Honeycomb lattice in a magnetic field: levels and gap integers near zero energy

A honeycomb lattice in a perpendicular field has a spectrum symmetric about zero. At small flux its levels near zero grow as the square root of the level number. This tutorial derives both facts from the algebra of two hopping operators, then finds the Hall integers of the gaps by counting states.

1. Premises and conventions

Each site carries one orbital at energy zero. Nearest neighbours are coupled by a hopping t > 0, and the field B enters through phases of the hoppings (Peierls substitution). Spin doubles every count; Zeeman splitting, interactions and disorder are left out. The flux through one hexagon, which has the area of one unit cell, is Φ. We write

Φ0 = h/e, φ = Φ/Φ0, γ = 2πφ,

with the field direction chosen so that γ > 0.

Label the cells by integers (m, n), each with one A site and one B site. Site A(m, n) has the neighbours B(m, n), B(m−1, n) and B(m, n−1). A choice of gauge gives the hopping from B to A the form

D = t (1 + T1 + T2),
(T1 ψ)(m, n) = exp(iγn) ψ(m−1, n),
(T2 ψ)(m, n) = ψ(m, n−1).

Applying the two operators in both orders gives

T1 T2 = exp(iγ) T2 T1.   (1)

The six bonds of a hexagon use terms of D and D† in turn. Their product is 1·T1†·T2·1·T1·T2† = exp(−iγ), so each hexagon carries the flux Φ, as required. The Hamiltonian acts on the pair (ψA, ψB):

H ψA = D ψB, H ψB = D† ψA.   (2)

2. The squared Hamiltonian and the ±E pairs

Applying H twice leads from A back to A. Since T1 and T2 are unitary,

D D† = t² [3 + T1 + T1† + T2 + T2† + T1 T2† + T2 T1†].   (3)

This is a constant 3t² plus hopping of strength t² on the triangular lattice of A sites. Two triangles share the edge belonging to T2 T1†. The products of hops around them are

T1 · T2† · (T2 T1†) = 1,
T2† · T1 · (T2 T1†) = exp(iγ).

Alternate triangles therefore carry flux 0 and Φ.

Reversing the sign of ψB turns H into −H. Hence every state at E has a partner at −E.

Now let φ = p/q with p and q coprime. The phases in T1 repeat after q cells, and the Bloch form ψ(m, n) = exp(−ik1 m − ik2 n) u(n), with u(n+q) = u(n), turns D into a q × q matrix. With both sublattices there are 2q subbands. Their energies are ±s, where s runs over the q singular values of D. Each subband holds 1/q states per cell and spin.

The matrix D has diagonal entries t[1 + exp(ik1 + iγn)] and one cyclic off-diagonal with entries t exp(ik2). Two terms of its determinant survive, the diagonal product and the full cycle:

det D = t^q {1 + (−1)^(q+1) [exp(iqk1) + exp(iqk2)]}.   (4)

It vanishes when the two phase factors are (−1)^q exp(iπ/3) and (−1)^q exp(−iπ/3), in either order. So for every rational flux a ±s pair meets at E = 0.

3. Small flux: two oscillators

Write T1 = exp(iP) and T2 = exp(iQ) with Hermitian P and Q. Relation (1) holds if

[P, Q] = −iγ.   (5)

For rational φ, exp(iqP) and exp(iqQ) commute with T1 and T2 and take all phases. This representation thus contains the same q × q blocks as the Bloch form with k1 and k2 running over all values.

At γ = 0, P and Q are numbers, and D = 0 requires 1 + exp(iP) + exp(iQ) = 0. The solutions are the two valleys

K: (P, Q) = (2π/3, −2π/3), K′: (P, Q) = (−2π/3, 2π/3).

Near K put P = 2π/3 + x and Q = −2π/3 + y, so that [x, y] = −iγ. With ω = exp(2πi/3) and its conjugate ω*, the first-order expansion is

D = it (ωx + ω*y), D† = −it (ω*x + ωy).

Multiply in both orders, using ω² = ω* and ω*² = ω:

D D† = t² (x² + y² + ω* xy + ω yx),
D† D = t² (x² + y² + ω xy + ω* yx).

The difference contains ω* − ω = −i√3:

[D, D†] = −i√3 t² [x, y] = −√3 γ t².   (6)

Define a = D†/(t √(√3 γ)). Equation (6) becomes [a, a†] = 1, the oscillator algebra, and

D D† = √3 γ t² a†a.

Its eigenvalues are √3 γ t² n with n = 0, 1, 2, … Because D D† is H² on the A sites,

E_n = ±t √(√3 γ n).   (7)

For n = 0 there is one state, which lives on A. For n ≥ 1 each sign gives one state.

At K′, ω and ω* change places, the commutator (6) changes sign, and D becomes the lowering operator. The energies are again (7), while the zero state lives on B.

At fixed n, x and y are of order √γ. The terms dropped from D are quadratic in them and hence of order γ. Equation (7) is therefore the leading term as γ → 0 at fixed n.

The square-root curves of (7) pass above the matrix levels for n ≥ 1, and the distance grows with n. Plotted are the non-negative energies E_n/t for φ = 1/40 and φ = 1/80, with points from the singular values of D at k1 = k2 = 0. At the same n ≥ 1, the points lie closer to the curve for the smaller flux.

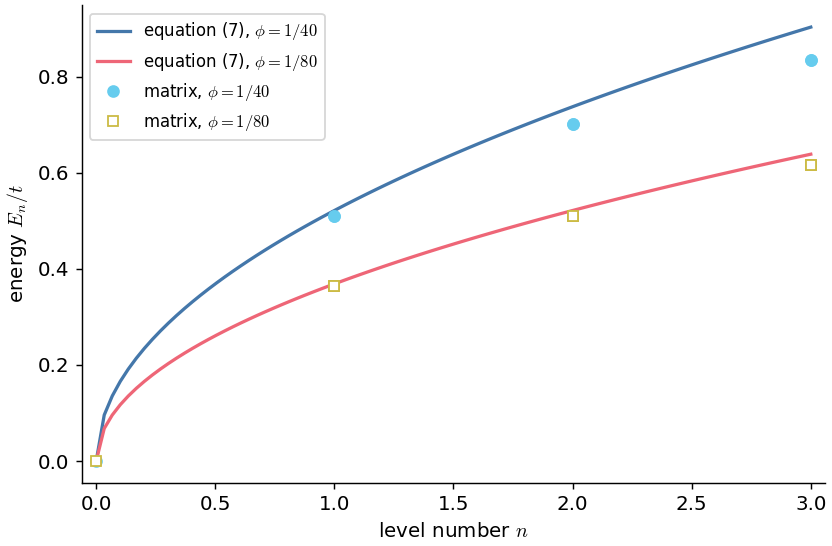

4. How many valleys contribute at a given energy

At γ = 0 the bands are E = ±t√u, with

u = 3 + 2 cos P + 2 cos Q + 2 cos(P − Q).

Setting both derivatives to zero gives sin P = −sin(P − Q) and sin Q = sin(P − Q). The solutions in one period are:

- (0, 0), the maximum, with u = 9
- (π, 0), (0, π) and (π, π), the saddles, with u = 1
- K and K′, the minima, with u = 0

The saddles are the van Hove points at |E| = t. For |E| < t a constant-energy line consists of two closed loops, around K and K′. For t < |E| < 3t it is one closed loop around (0, 0).

We now assume that γ is small enough for each loop to be quantised by itself, with tunnelling between loops dropped. By (5) and the Bohr–Sommerfeld rule, successive levels of one loop enclose areas that differ by 2πγ. The full period has area (2π)² and holds one state per cell, band and spin. One level of one loop thus holds 2πγ/(2π)² = φ states per cell and spin.

The two valleys share their levels: reversing the signs of P and Q preserves (5), exchanges the valleys and turns D into D†, and D D† and D† D have equal nonzero eigenvalues.

5. Gap integers

Let ν be the number of filled states per cell and spin. With the Fermi energy in a gap, the Středa formula gives a Hall conductance of magnitude |C| e²/h per spin, where C = dν/dφ.

All states together give ν = 2. The zero level holds 2φ, one φ from each valley. By the ±E symmetry, 1 − φ states lie below it. Filling the zero level and n further levels, each holding 2φ, gives

ν = (1 − φ) + 2φ + 2nφ = 1 + (2n + 1)φ.   (8)

Beyond the van Hove energies each level holds φ, counted from the nearer band edge. With j = 1, 2, 3, … levels between the gap and that edge, the gaps are:

- −3t < E < −t: ν = jφ, C = j
- −t < E < 0: ν = 1 − (2n + 1)φ, C = −(2n + 1)
- 0 < E < t: ν = 1 + (2n + 1)φ, C = 2n + 1
- t < E < 3t: ν = 2 − jφ, C = −j

The integers are odd inside the van Hove energies and consecutive outside. C changes sign there as well as at E = 0.

A matrix count tests this. At k1 = k2 = 0, for both φ = 1/40 and φ = 1/36, D D†/t² has three eigenvalues below 0.4 and one above 8.5. With the Fermi energy at E = t√0.4, the filled subbands number q + 3, so ν = 1 + 3φ and C = 3. At E = t√8.5 they number 2q − 1, so ν = 2 − φ and C = −1.

6. Illustration: artificial graphene in GaAs

Consider a model of a two-dimensional electron gas in GaAs, patterned so that its low bands follow the honeycomb Hamiltonian above. The period L = 50 nm is the distance between neighbouring hexagon centres. The hopping is an assumed parameter, t = 0.5 meV, so the energies below belong to the model.

The cell area is (√3/2)L² = 2170 nm². Choose φ = 1/40. The field is then

B = φΦ0/[(√3/2)L²] = 0.0478 T.

Equation (7) gives the first two positive levels:

E_1 = 0.261 meV, E_2 = 0.369 meV.

Both lie below t. Diagonalising the matrix D D† at this flux and k1 = k2 = 0 gives E_1 = 0.255 meV, which differs from the formula by 2.4 percent.

To place the Fermi energy between these two levels, set n = 1 in (8) and count both spins. The required electron density is

2(1 + 3φ)/[(√3/2)L²] = 9.93 × 10¹⁰ cm⁻².

In this gap C = 3 per spin, so the Hall conductance of the model has magnitude 6e²/h.